Appendix: Inferring the strength of a grain boundary from two ballistic conductances

A.1 Model and conventions

A flat grain boundary at x = 0 separates two half-spaces of the same model metal. The conduction electrons have a spherical Fermi surface of radius kF, a parabolic band and an assumed effective mass m = 1.0 mₑ, where mₑ is the free-electron mass. The boundary potential is S δ(x) with S > 0, so S has the dimension energy times length. The potential doesn't vary along the boundary, hence the wavevector component k∥ parallel to it is conserved. Transport is ballistic apart from the boundary, the reservoirs absorb every arriving electron, the temperature is zero and the response is linear.

The angle θ is measured from the boundary normal, and μ = cos θ. An electron at the Fermi level then has the normal wavevector k = kF μ, with 0 < μ ≤ 1. The dimensionless strength of the boundary is

g = m S/(ħ² kF).

N denotes the sum of transmission probabilities over all k∥ for one spin, per unit area. The two-terminal conductance per area, with both spins counted, is

G/A = (2e²/h) N.

The subscript 0 marks the metal without the boundary, and the subscript 1 the metal with it.

A.2 The problem

The following data are made for this exercise. They have the form that a ballistic transport calculation would deliver, and they are rounded to two decimals.

Without the boundary: N₀ = 11.46 nm⁻²
With the boundary: N₁ = 10.03 nm⁻²
Standard uncertainty of each value: σ = 0.03 nm⁻²

The two errors are independent, and σ includes the rounding. Required are kF, g and S with their standard uncertainties.

A.3 Transmission at one angle

Let a wave of unit amplitude arrive from the left, with reflected amplitude r and transmitted amplitude t. Continuity of the wavefunction at x = 0 gives

1 + r = t.

Integration of the Schrödinger equation across x = 0 gives the jump of the slope,

ik t − ik(1 − r) = (2mS/ħ²) t.

Elimination of r yields

t = 1/[1 + i mS/(ħ² k)].

The wavevector is the same on both sides, so the transmission probability is |t|². With k = kF μ it becomes

T(μ) = μ²/(μ² + g²).

It contains g squared, so the data can't determine the sign of S. The premise S > 0 selects the repulsive solution.

A.4 Average over the Fermi surface

The allowed k∥ fill a disc of radius kF with density 1/(4π²) per unit area of the boundary. Without the boundary each state transmits with probability 1, and

N₀ = kF²/(4π).

This is the Sharvin result: the conductance per area without the boundary is (2e²/h) kF²/(4π).

With the boundary, each ring of the disc is weighted by T. Since k∥ = kF (1 − μ²)^(1/2), the area of a ring is 2π kF² μ dμ. The ratio of the two sums is therefore the flux-weighted mean

T̄ = N₁/N₀ = ∫₀¹ 2μ T(μ) dμ.

The substitution u = μ² turns the integral into

T̄ = ∫₀¹ u/(u + g²) du = 1 − g² ln(1 + 1/g²).

Multiplied by the Sharvin conductance, T̄ gives the two-terminal conductance with the boundary in place.

For every μ > 0 the probability T(μ) falls as g grows, so T̄ falls too. It tends to 1 for g → 0 and to 0 for g → ∞. Each value of T̄ between 0 and 1 thus belongs to one positive g, and the inverse problem has one solution.

A.5 Solution for the parameters

The first datum fixes the Fermi wavevector:

kF = (4π N₀)^(1/2) = 12.00 nm⁻¹.

The ratio of the data gives T̄ = 0.8752, and the mean reflection is ρ = 1 − T̄ = 0.1248. With X = g² the equation to solve is

X ln(1 + 1/X) = ρ.

It can be solved by the iteration

Xₙ₊₁ = ρ/ln(1 + 1/Xₙ).

The left side of the equation increases with X. If Xₙ lies above the solution, then Xₙ ln(1 + 1/Xₙ) > ρ, which means Xₙ₊₁ < Xₙ. The right side of the iteration also increases with Xₙ, so Xₙ₊₁ stays above the solution. The sequence descends and is bounded, and by continuity its limit solves the equation.

The start X₀ = ρ lies above the solution because ln(1 + 1/ρ) = 2.20 exceeds 1. The iterates are

n = 0: 0.1248
n = 1: 0.05675
n = 2: 0.04267
n = 3: 0.03904
n = 4: 0.03803
n = 6: 0.03765
n = 8: 0.03762

A direct numerical root gives g² = 0.03762, hence g = 0.194. The strength follows from the definition of g:

S = ħ² kF g/m = 0.177 eV nm.

A.6 How errors in the data carry through

Small relative errors of the data are written ε₀ = δN₀/N₀ and ε₁ = δN₁/N₁. The Fermi wavevector varies as the square root of N₀, so

δkF/kF = ε₀/2.

The mean transmission is a ratio, so

δT̄ = T̄ (ε₁ − ε₀).

To pass from T̄ to g, define D = −g dT̄/dg. Differentiation of the averaged result gives

D = 2g² [ln(1 + 1/g²) − 1/(1 + g²)].

D is positive: ln(1 + 1/X) is the integral of 1/z from z = X to z = X + 1, and the integrand exceeds 1/(X + 1) inside this interval. With the amplification factor B = T̄/D, the relative error of g is

δg/g = −δT̄/D = B (ε₀ − ε₁).

Since S is proportional to kF g, the two contributions add:

δS/S = (1/2 + B) ε₀ − B ε₁.

An error in N₀ enters S twice with the same sign, through kF and through g. For independent data with relative standard uncertainties s₀ = σ/N₀ and s₁ = σ/N₁, the standard uncertainties are

σ(kF)/kF = s₀/2,
σ(g)/g = B (s₀² + s₁²)^(1/2),
σ(S)/S = [(1/2 + B)² s₀² + B² s₁²]^(1/2).

Here D = 0.177 and B = 4.94. The results are

kF = 12.00 ± 0.02 nm⁻¹,
g = 0.194 ± 0.004,
S = 0.177 ± 0.004 eV nm.

The inferred kF and g are correlated, because both contain N₀. The covariance of their relative errors is B s₀²/2, and division by the two standard uncertainties gives the correlation coefficient

s₀/(s₀² + s₁²)^(1/2) = 0.66.

If kF and g were combined as independent quantities, the relative uncertainty of S would come out as 1.97 percent. The propagation from the data gives 2.05 percent.

The linear formula can be tested by solving the problem again with N₁ lowered by σ. The new root gives S = 0.1800 eV nm, and the linear formula predicts 0.1800 eV nm.

For g → 0, T̄ tends to 1 and D to 0, so B grows without bound: N₁ then differs little from N₀, and S rests on a small difference. For g → ∞, B tends to 1/2, and the relative error of S becomes ε₀ − ε₁/2.

A.7 Conductance and added resistance

With the boundary, the two-terminal conductance per area is (2e²/h) N₁ = 7.77 × 10⁻⁴ S nm⁻², where the symbol S in the unit stands for siemens. Its inverse contains the Sharvin resistance, which is present without any boundary. The resistance added by the boundary, times the area, is the difference

r = (h/2e²)(1/N₁ − 1/N₀) = (h/2e²)(1/N₀)(1/T̄ − 1).

Its standard uncertainty follows from the derivatives with respect to the two data:

σ(r) = (h/2e²) σ (1/N₁⁴ + 1/N₀⁴)^(1/2).

The data give r = 161 ± 5 Ω nm².

A.8 What the inferred strength says about a barrier of finite width

It is tempting to divide S by a width and to call the quotient a barrier height. A rectangular barrier of height U = 1 eV and width w = 0.2 nm shows what this step requires. Inside the barrier the normal wavevector q obeys

q² = k² − 2mU/ħ².

Matching the wavefunction and its slope at both faces gives

1/T = 1 + (k² − q²)² sin²(qw)/(4k² q²).

With k² − q² = 2mU/ħ² and the area strength a = mUw/(ħ² kF), this becomes

T(μ) = μ²/(μ² + a² s²), s = sin(qw)/(qw).

Where q² is negative, s equals sinh(|q|w)/(|q|w). The rectangle thus acts at each angle like a delta barrier whose strength is multiplied by |s|. If w → 0 at fixed product Uw, then qw → 0 and s → 1 at every angle, and the delta barrier with S = Uw is recovered.

For the present rectangle and the inferred kF, the product kF w is 2.40. At normal incidence s = 0.380, so the limit isn't reached. The flux-weighted mean is obtained by numerical integration, in parts above and below q = 0. Three mean transmissions can then be compared:

Data: 0.875 ± 0.003
Rectangle of height U and width w: 0.875
Delta barrier with S = Uw: 0.852

The rectangle agrees with the data within one standard uncertainty. The delta barrier of equal area misses them by more than five. The inferred S is therefore the strength of a zero-width boundary with the same mean transmission, and S/w = 0.887 eV isn't the height of this rectangle.

The two data can't reveal the difference by themselves, since two parameters fit them and each T̄ between 0 and 1 has its g. The transmission at normal incidence can. The fitted delta barrier gives 1/(1 + g²) = 0.964, and the rectangle gives 1/(1 + a² s²) = 0.993. A third datum at k∥ = 0, with an uncertainty well below the gap between these values, distinguishes the two boundary models.

μ = cos θ runs from grazing incidence at 0 to normal incidence at 1 in the plot of T(μ), which compares the fitted delta barrier with g = 0.194 and the rectangle with U = 1 eV and w = 0.2 nm, both at kF = 12.00 nm⁻¹. The rectangle transmits less near grazing incidence and more near normal incidence, and the curves cross in between. These differences nearly cancel in the flux-weighted mean, which is why T̄ alone doesn't separate the two models.

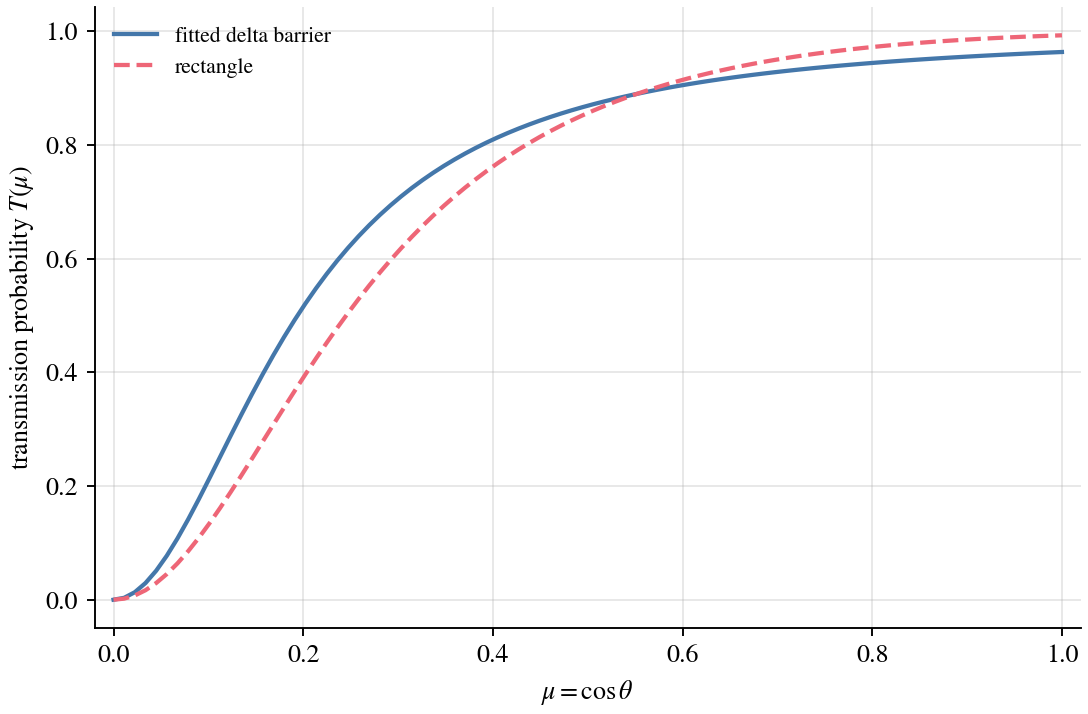

